Dear colleague,

The first calculation in this letter is wrong, and I mark it as wrong from the outset. It asks which gas oxidises exposed silicon at $700$~K while a bare copper line beside it stays metallic, and it answers that steam will do with no hydrogen added. It gets there by putting the steam fraction of the total gas where the ratio of steam to hydrogen belongs. In the model defined below, the gas that it recommends oxidises the copper.

\medskip\noindent\textbf{Premises shared by the wrong calculation and the right one}

The gas is an ideal mixture of steam, hydrogen, oxygen and an inert argon carrier, at temperature $T=700$~K and total pressure $P=100$~kPa. It is in internal equilibrium and acts as a reservoir: both solids see the same gas, and their reactions do not change its composition. In terms of the partial pressures $p_i$ I write
\begin{equation}
x=\frac{p_{\mathrm{H_2O}}}{P},\qquad
y=\frac{p_{\mathrm{H_2}}}{P},\qquad
z=\frac{p_{\mathrm{O_2}}}{P},\qquad
\rho=\frac{p_{\mathrm{H_2O}}}{p_{\mathrm{H_2}}}=\frac{x}{y}.
\label{eq:defs}
\end{equation}
These quantities refer to the equilibrated gas, and argon makes up the remainder $1-x-y-z$.

The solids are pure phases of unit activity. Their Gibbs energies do not depend on pressure and contain no surface, interface or strain terms. The line does not touch the silicon, and the model admits four solids: Si, SiO$_2$, the metal M and one oxide of M, which for copper I take to be Cu$_2$O. By ``oxidises'' I mean that the Gibbs energy of oxidation in the given gas is negative, and by ``stays metallic'' that it is positive. Each verdict therefore gives the direction of a reaction and contains no rate.

For an element X with the oxide X$_a$O$_b$, the two formation reactions and their standard Gibbs energies are
\begin{equation}
\frac{2a}{b}\,\mathrm{X}+\mathrm{O_2}\longrightarrow\frac{2}{b}\,\mathrm{X}_a\mathrm{O}_b,
\qquad \Delta G_{\mathrm{ox,X}},
\label{eq:oxide}
\end{equation}
\begin{equation}
\mathrm{H_2}+\frac12\,\mathrm{O_2}\longrightarrow\mathrm{H_2O},
\qquad \Delta G_{\mathrm{H_2O}}.
\label{eq:water}
\end{equation}
The first is counted per mole of O$_2$ and the second per mole of steam, both at temperature $T$ and with each gas at the standard pressure $p^\circ=100$~kPa. For our two solids, reaction~(\ref{eq:oxide}) reads $\mathrm{Si+O_2\to SiO_2}$ and $\mathrm{4\,Cu+O_2\to 2\,Cu_2O}$.

I assume the round values $\Delta G_{\mathrm{ox,Si}}=-780$~kJ/mol, $\Delta G_{\mathrm{ox,Cu}}=-240$~kJ/mol and $\Delta G_{\mathrm{H_2O}}=-210$~kJ/mol at this temperature. They define a model of a metal line beside a semiconductor, for which I keep the names copper and silicon. Every number that rests on them is the model's and is no measured property of your materials.

With $R$ the gas constant, $RT=5.82$~kJ/mol, and each gas has the chemical potential
\begin{equation}
\mu_i=\mu_i^\circ+RT\ln\frac{p_i}{p^\circ}.
\label{eq:mu}
\end{equation}
Internal equilibrium of the gas means $\mu_{\mathrm{H_2O}}=\mu_{\mathrm{H_2}}+\frac12\mu_{\mathrm{O_2}}$. Inserting Eq.~(\ref{eq:mu}) gives the law of mass action,
\begin{equation}
\rho=K\left(\frac{p_{\mathrm{O_2}}}{p^\circ}\right)^{1/2},
\qquad
K=\exp\left(-\frac{\Delta G_{\mathrm{H_2O}}}{RT}\right)=4.68 \times 10^{15}.
\label{eq:massaction}
\end{equation}

\medskip\noindent\textbf{The wrong attempt}

Half of reaction~(\ref{eq:oxide}) minus reaction~(\ref{eq:water}) is the oxidation of X by one mole of steam,
\begin{equation}
\frac{a}{b}\,\mathrm{X}+\mathrm{H_2O}\longrightarrow\frac{1}{b}\,\mathrm{X}_a\mathrm{O}_b+\mathrm{H_2},
\qquad
\Delta G^\circ_{\mathrm X}=\frac12\Delta G_{\mathrm{ox,X}}-\Delta G_{\mathrm{H_2O}}.
\label{eq:steam}
\end{equation}
It transfers one mole of oxygen atoms to the solid, and all Gibbs energies of oxidation in a given gas are counted on this basis below. The standard values are $-180$~kJ/mol for silicon and $+90$~kJ/mol for copper. To each element I assign the pure number
\begin{equation}
r_{\mathrm X}=\exp\left[\frac{\Delta G_{\mathrm{ox,X}}/2-\Delta G_{\mathrm{H_2O}}}{RT}\right],
\label{eq:r}
\end{equation}
so that $r_{\mathrm{Si}}=3.70 \times 10^{-14}$ and $r_{\mathrm{Cu}}=5.20 \times 10^{6}$.

The attempt now argues that steam is the oxidant, that the strength of the oxidant is its share of the gas, and that the standard value should therefore be corrected with the steam fraction $x$. With a tilde to mark the faulty quantity, it writes
\begin{equation}
\Delta\tilde G_{\mathrm X}=\Delta G^\circ_{\mathrm X}-RT\ln x=RT\ln\frac{r_{\mathrm X}}{x}
\qquad\mbox{(wrong)}.
\label{eq:wrong}
\end{equation}
Requiring a negative value for silicon and a positive one for the metal, it finds the window $r_{\mathrm{Si}}<x<r_{\mathrm M}$, which for copper is
\begin{equation}
3.70 \times 10^{-14}<x<5.20 \times 10^{6}
\qquad\mbox{(wrong)}.
\label{eq:wrongwindow}
\end{equation}
A fraction cannot exceed one, and the upper bound does, so the attempt concludes that no mixture can oxidise the line and that the hydrogen may be left out. It recommends steam in argon at $x=0.2$, with neither hydrogen nor oxygen added. For that gas it predicts $\Delta\tilde G_{\mathrm{Si}}=-170.6$~kJ/mol and $\Delta\tilde G_{\mathrm{Cu}}=+99.4$~kJ/mol: the silicon oxidises and the copper is protected. This is the wrong answer.

\medskip\noindent\textbf{The symptom}

Reaction~(\ref{eq:steam}) produces hydrogen, and its reverse consumes hydrogen, yet Eq.~(\ref{eq:wrong}) gives the same value whether the steam is diluted with hydrogen or with argon. You can turn this warning into a contradiction without any thermochemical data. Add argon to the gas at fixed volume and temperature until the total pressure has doubled. The partial pressures of steam, hydrogen and oxygen stay as they were, so by Eq.~(\ref{eq:mu}) their chemical potentials do too, and the solids are unaffected by premise. The Gibbs energy of reaction~(\ref{eq:steam}) cannot have changed. But $x$ has been halved, and Eq.~(\ref{eq:wrong}) rises by $RT\ln2=4.03$~kJ/mol. The attempt lets an inert gas protect a metal.

A second test shows that the verdict on the copper is itself false. The recommended gas contains the hydrogen and oxygen formed by dissociation of its steam, two molecules of the first for each molecule of the second. Hence $z=y/2$, and Eq.~(\ref{eq:massaction}) becomes $x/y=K\,[yP/(2p^\circ)]^{1/2}$. Squaring and solving for $y$ gives the hydrogen fraction due to dissociation,
\begin{equation}
y_{\mathrm d}=\left(\frac{2x^2p^\circ}{K^2P}\right)^{1/3}=1.54 \times 10^{-11}
\qquad\mbox{at } x=0.2.
\label{eq:yd}
\end{equation}
The oxygen pressure is then $p_{\mathrm{O_2}}=y_{\mathrm d}P/2=7.70 \times 10^{-7}$~Pa.

Now oxidise the solid with this oxygen directly, by half of reaction~(\ref{eq:oxide}). Oxygen is the sole gas in that reaction, and Eq.~(\ref{eq:mu}) gives
\begin{equation}
\Delta G^{\mathrm{dir}}_{\mathrm X}=\frac12\Delta G_{\mathrm{ox,X}}-\frac12RT\ln\frac{p_{\mathrm{O_2}}}{p^\circ}.
\label{eq:direct}
\end{equation}
For copper this vanishes at $p_{\mathrm{O_2}}=p^\circ\exp(\Delta G_{\mathrm{ox,Cu}}/RT)=1.23 \times 10^{-13}$~Pa. The recommended gas exceeds that pressure by a factor of $6.24 \times 10^{6}$, and $\Delta G^{\mathrm{dir}}_{\mathrm{Cu}}=-45.5$~kJ/mol. The copper oxidises in the very gas that was meant to protect it.

The two values cannot both stand, because they belong to one closed cycle. First oxidise the copper with half a mole of O$_2$, which costs $\Delta G^{\mathrm{dir}}_{\mathrm{Cu}}$. Next reduce the oxide with a mole of hydrogen, the reverse of reaction~(\ref{eq:steam}), which according to the attempt costs $-\Delta\tilde G_{\mathrm{Cu}}$. Last, split the resulting steam into hydrogen and oxygen, which costs nothing because the gas is in equilibrium. Every substance is back in its initial state, and the Gibbs energy is a state function, so the three terms must add to zero. The attempt gives instead
\begin{equation}
\Delta G^{\mathrm{dir}}_{\mathrm{Cu}}-\Delta\tilde G_{\mathrm{Cu}}+0=-144.9\ \mathrm{kJ/mol}.
\label{eq:cycle}
\end{equation}

\medskip\noindent\textbf{The faulty line}

Equations~(\ref{eq:steam}) and (\ref{eq:r}) combine standard energies and are correct. The fault is in Eq.~(\ref{eq:wrong}), which keeps the chemical potential of the steam consumed and drops the dependence on the hydrogen produced. Its logarithm contains $p_{\mathrm{H_2O}}/P$ where $p_{\mathrm{H_2O}}/p_{\mathrm{H_2}}$ belongs. This amounts to setting $p_{\mathrm{H_2}}=P$: every molecule in the gas, the argon and the steam included, is counted as hydrogen able to reduce the oxide. The recommended gas was thus credited with a hydrogen pressure of $100$~kPa, when it has $1.54 \times 10^{-6}$~Pa.

\medskip\noindent\textbf{The mended derivation}

Take a portion of the gas with amounts $n_i$ and total amount $N=\sum_i n_i$. By Eq.~(\ref{eq:mu}) its Gibbs energy is
\begin{equation}
G_{\mathrm{gas}}=\sum_i n_i\left[\mu_i^\circ+RT\ln\frac{n_iP}{Np^\circ}\right].
\label{eq:Ggas}
\end{equation}
Let reaction~(\ref{eq:steam}) advance by $d\xi$ at fixed $T$ and $P$. The amount of steam falls by $d\xi$, that of hydrogen rises by $d\xi$, and $N$ is unchanged, so the argon and oxygen terms stay constant. Differentiating the two remaining logarithms gives $-RT$ and $+RT$, which cancel. The standard potentials, together with the change in the solids, add up to $\Delta G^\circ_{\mathrm X}$. The derivative of the total Gibbs energy with respect to $\xi$ is therefore
\begin{equation}
\Delta G_{\mathrm X}
=\Delta G^\circ_{\mathrm X}+RT\ln\frac{p_{\mathrm{H_2}}}{p^\circ}-RT\ln\frac{p_{\mathrm{H_2O}}}{p^\circ}
=RT\ln\frac{r_{\mathrm X}}{\rho}.
\label{eq:right}
\end{equation}
The total pressure and the standard pressure have dropped out because the reaction exchanges one gas molecule for one gas molecule.

The element X oxidises when $\rho>r_{\mathrm X}$, remains unoxidised when $\rho<r_{\mathrm X}$, and coexists with its oxide at $\rho=r_{\mathrm X}$. Silicon therefore oxidises while the metal stays metallic when
\begin{equation}
r_{\mathrm{Si}}<\frac{p_{\mathrm{H_2O}}}{p_{\mathrm{H_2}}}<r_{\mathrm M},
\label{eq:window}
\end{equation}
with both bounds given by Eq.~(\ref{eq:r}). This is the mended result, valid for an ideal gas reservoir in internal equilibrium and for the four pure solids of the premises. For the model copper line it reads
\begin{equation}
3.70 \times 10^{-14}<\frac{p_{\mathrm{H_2O}}}{p_{\mathrm{H_2}}}<5.20 \times 10^{6}.
\label{eq:numbers}
\end{equation}
The two numbers are those of Eq.~(\ref{eq:wrongwindow}), but they now bound a ratio that can exceed one, so the upper bound is a real restriction. The recommended gas has $\rho=x/y_{\mathrm d}=1.30 \times 10^{10}$ and lies above the window.

Both symptoms are gone. Argon added at fixed volume changes neither partial pressure in $\rho$, so it leaves Eq.~(\ref{eq:right}) unchanged. For the cycle, Eq.~(\ref{eq:massaction}) gives $p_{\mathrm{O_2}}/p^\circ=(\rho/K)^2$ and $RT\ln K=-\Delta G_{\mathrm{H_2O}}$, which turn Eq.~(\ref{eq:direct}) into
\begin{equation}
\Delta G^{\mathrm{dir}}_{\mathrm X}=\frac12\Delta G_{\mathrm{ox,X}}-\Delta G_{\mathrm{H_2O}}-RT\ln\rho=\Delta G_{\mathrm X}.
\label{eq:closure}
\end{equation}
Oxidation by oxygen and oxidation by steam have the same Gibbs energy in the same equilibrated gas, and the cycle sums to zero.

The logarithmic width of the window follows from Eq.~(\ref{eq:r}):
\begin{equation}
\ln\frac{r_{\mathrm M}}{r_{\mathrm{Si}}}=\frac{\Delta G_{\mathrm{ox,M}}-\Delta G_{\mathrm{ox,Si}}}{2RT}.
\label{eq:width}
\end{equation}
A window exists if and only if the silicon oxide has the more negative formation energy per mole of O$_2$. For the model it spans $20.1$ decades in $\rho$. The wrong bounds have the same quotient, so a check of that quotient would not have revealed the slip.

\medskip\noindent\textbf{The window in terms of what you supply}

If you prefer to work with the steam fraction, multiply Eq.~(\ref{eq:window}) by $y$ to obtain $y\,r_{\mathrm{Si}}<x<y\,r_{\mathrm M}$. If instead you hold the combined fraction $s=x+y$ fixed, then $\rho=x/(s-x)$ increases with $x$, and solving for $x$ at each edge gives
\begin{equation}
\frac{s\,r_{\mathrm{Si}}}{1+r_{\mathrm{Si}}}<x<\frac{s\,r_{\mathrm M}}{1+r_{\mathrm M}}.
\label{eq:fraction}
\end{equation}
The upper edge lies below $s$ for any finite $r_{\mathrm M}$. For the model copper, hydrogen must make up more than $1/(1+r_{\mathrm{Cu}})=1.92 \times 10^{-7}$ of the steam and hydrogen together.

The fraction $y$ belongs to the equilibrated gas, whereas you control the feed. Reaction~(\ref{eq:water}) removes two molecules of hydrogen for each molecule of oxygen, so it conserves $n_{\mathrm{H_2}}-2n_{\mathrm{O_2}}$. The hydrogen supplied minus twice the oxygen supplied, per mole of equilibrated gas, is thus
\begin{equation}
u=y-2z=y-\frac{2p^\circ}{P}\left(\frac{x}{Ky}\right)^2,
\label{eq:u}
\end{equation}
where I have eliminated $z$ with Eq.~(\ref{eq:massaction}). At fixed $x$ the right side increases with $y$, so the condition $y>x/r_{\mathrm M}$ for the metal is equivalent to a lower bound on $u$. With $(r_{\mathrm M}/K)^2=\exp(\Delta G_{\mathrm{ox,M}}/RT)$, that bound is
\begin{equation}
u>u_{\min}=\frac{x}{r_{\mathrm M}}-\frac{2p^\circ}{P}\exp\left(\frac{\Delta G_{\mathrm{ox,M}}}{RT}\right).
\label{eq:umin}
\end{equation}
For copper at $x=0.2$ it gives $u_{\min}=3.85 \times 10^{-8}$. Each mole of oxygen that enters with the feed must be matched by two further moles of hydrogen.

Steam in argon has $u=0$, and it leaves the metal unoxidised when $u_{\min}$ is negative. For copper this requires
\begin{equation}
x<x_*=\frac{2p^\circ}{P}\,r_{\mathrm{Cu}}\exp\left(\frac{\Delta G_{\mathrm{ox,Cu}}}{RT}\right)=1.28 \times 10^{-11}.
\label{eq:xstar}
\end{equation}
The wrong attempt had allowed such a gas at any steam fraction.

\medskip\noindent\textbf{The size of the error}

Subtracting Eq.~(\ref{eq:right}) from Eq.~(\ref{eq:wrong}) gives
\begin{equation}
E=\Delta\tilde G_{\mathrm X}-\Delta G_{\mathrm X}=RT\ln\frac{\rho}{x}=RT\ln\frac{1}{y}.
\label{eq:error}
\end{equation}
At a given hydrogen fraction the error is the same for both solids and is independent of the assumed formation energies. It is positive because $y<1$, so the slip makes the gas look less oxidising than it is. It tends to zero as $y\to1$, which means that a trial with a trace of steam in hydrogen would hide it, and it grows by $RT\ln10=13.4$~kJ/mol for each decade by which $y$ falls. At $y=y_{\mathrm d}$ it equals $144.9$~kJ/mol, the amount by which the cycle in Eq.~(\ref{eq:cycle}) failed to close.

The wrong $\Delta\tilde G_{\mathrm{Cu}}$ and the mended $\Delta G_{\mathrm{Cu}}$ are compared in the figure as functions of the hydrogen fraction $y$, at $x=0.2$ and $T=700$~K; the gap between the two lines is $E$. The wrong value stays at $+99.4$~kJ/mol, whereas the mended one falls as hydrogen is withdrawn and changes sign at $y=x/r_{\mathrm{Cu}}=3.85 \times 10^{-8}$, below which the copper oxidises. The recommended gas, at $y_{\mathrm d}$, lies well on the oxidising side, and still smaller values of $y$ require added oxygen.

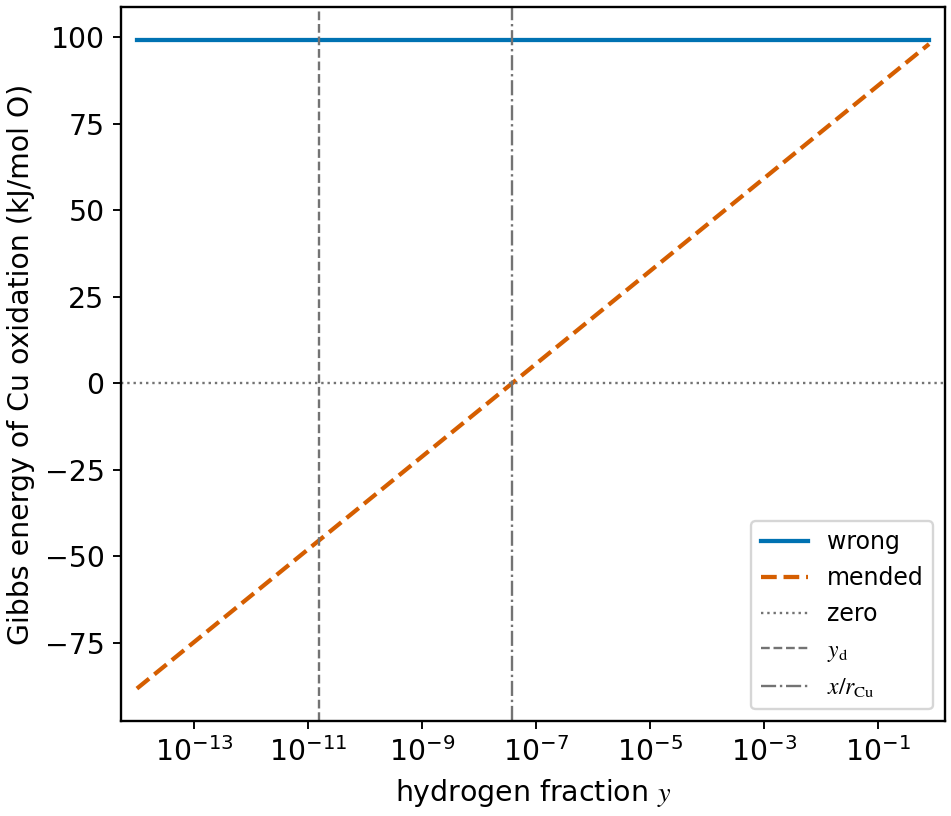

The table compares five gases with the same steam fraction, $x=0.2$; the last is the one recommended by the attempt. Energies are in kJ per mole of oxygen atoms. To all five the attempt assigns the single value $\Delta\tilde G_{\mathrm{Cu}}=+99.4$~kJ/mol.

\begin{center}
\begin{tabular}{cccccl}
\hline
$y$ & $\rho$ & $\Delta G_{\mathrm{Si}}$ & $\Delta G_{\mathrm{Cu}}$ & $E$ & copper \\
\hline
$0.50$ & $0.40$ & $-174.7$ & $95.3$ & $4.0$ & stays metallic \\
$0.040$ & $5.0$ & $-189.4$ & $80.6$ & $18.7$ & stays metallic \\
$1.0 \times 10^{-6}$ & $2.0 \times 10^{5}$ & $-251.0$ & $19.0$ & $80.4$ & stays metallic \\
$1.0 \times 10^{-8}$ & $2.0 \times 10^{7}$ & $-277.8$ & $-7.8$ & $107.2$ & oxidises \\
$1.5 \times 10^{-11}$ & $1.3 \times 10^{10}$ & $-315.5$ & $-45.5$ & $144.9$ & oxidises \\
\hline
\end{tabular}
\end{center}

Silicon oxidises in all five gases. In the first three the attempt reaches the right verdict on the copper with too large a margin, and in the last two it has the wrong sign. In general the two calculations give opposite signs when
\begin{equation}
y\,r_{\mathrm X}<x<r_{\mathrm X},
\label{eq:band}
\end{equation}
since each true edge in $x$ is $y$ times the wrong one. At $y=0.04$, for example, silicon begins to oxidise at $x=1.48 \times 10^{-15}$, and the attempt puts that edge too high by a factor of $25$. For copper at $x=0.2$, the signs are opposite when $y$ is below $x/r_{\mathrm{Cu}}=3.85 \times 10^{-8}$.

The agreement in the upper rows depends on the metal. Solving Eq.~(\ref{eq:band}) for the formation energy shows that a metal is wrongly declared safe when
\begin{equation}
2\Delta G_{\mathrm{H_2O}}+2RT\ln x<\Delta G_{\mathrm{ox,M}}<2\Delta G_{\mathrm{H_2O}}+2RT\ln\rho,
\label{eq:metals}
\end{equation}
an interval of width $2E$. For the gas of the second row it runs from $-439$ to $-401$~kJ per mole of O$_2$. The assumed value for copper lies above this interval, which is why the verdict survives there.

For the model line at $700$~K and $x=0.2$, the mended requirement is a hydrogen fraction above $3.85 \times 10^{-8}$; the condition on silicon, $y<x/r_{\mathrm{Si}}$, is then met as well, because its right side exceeds one. The gas without added hydrogen falls short of the requirement by a factor of $2500$, and the promised margin of $+99.4$~kJ/mol for the copper is in fact $-45.5$~kJ/mol, in favour of the oxide.

\medskip\noindent With best regards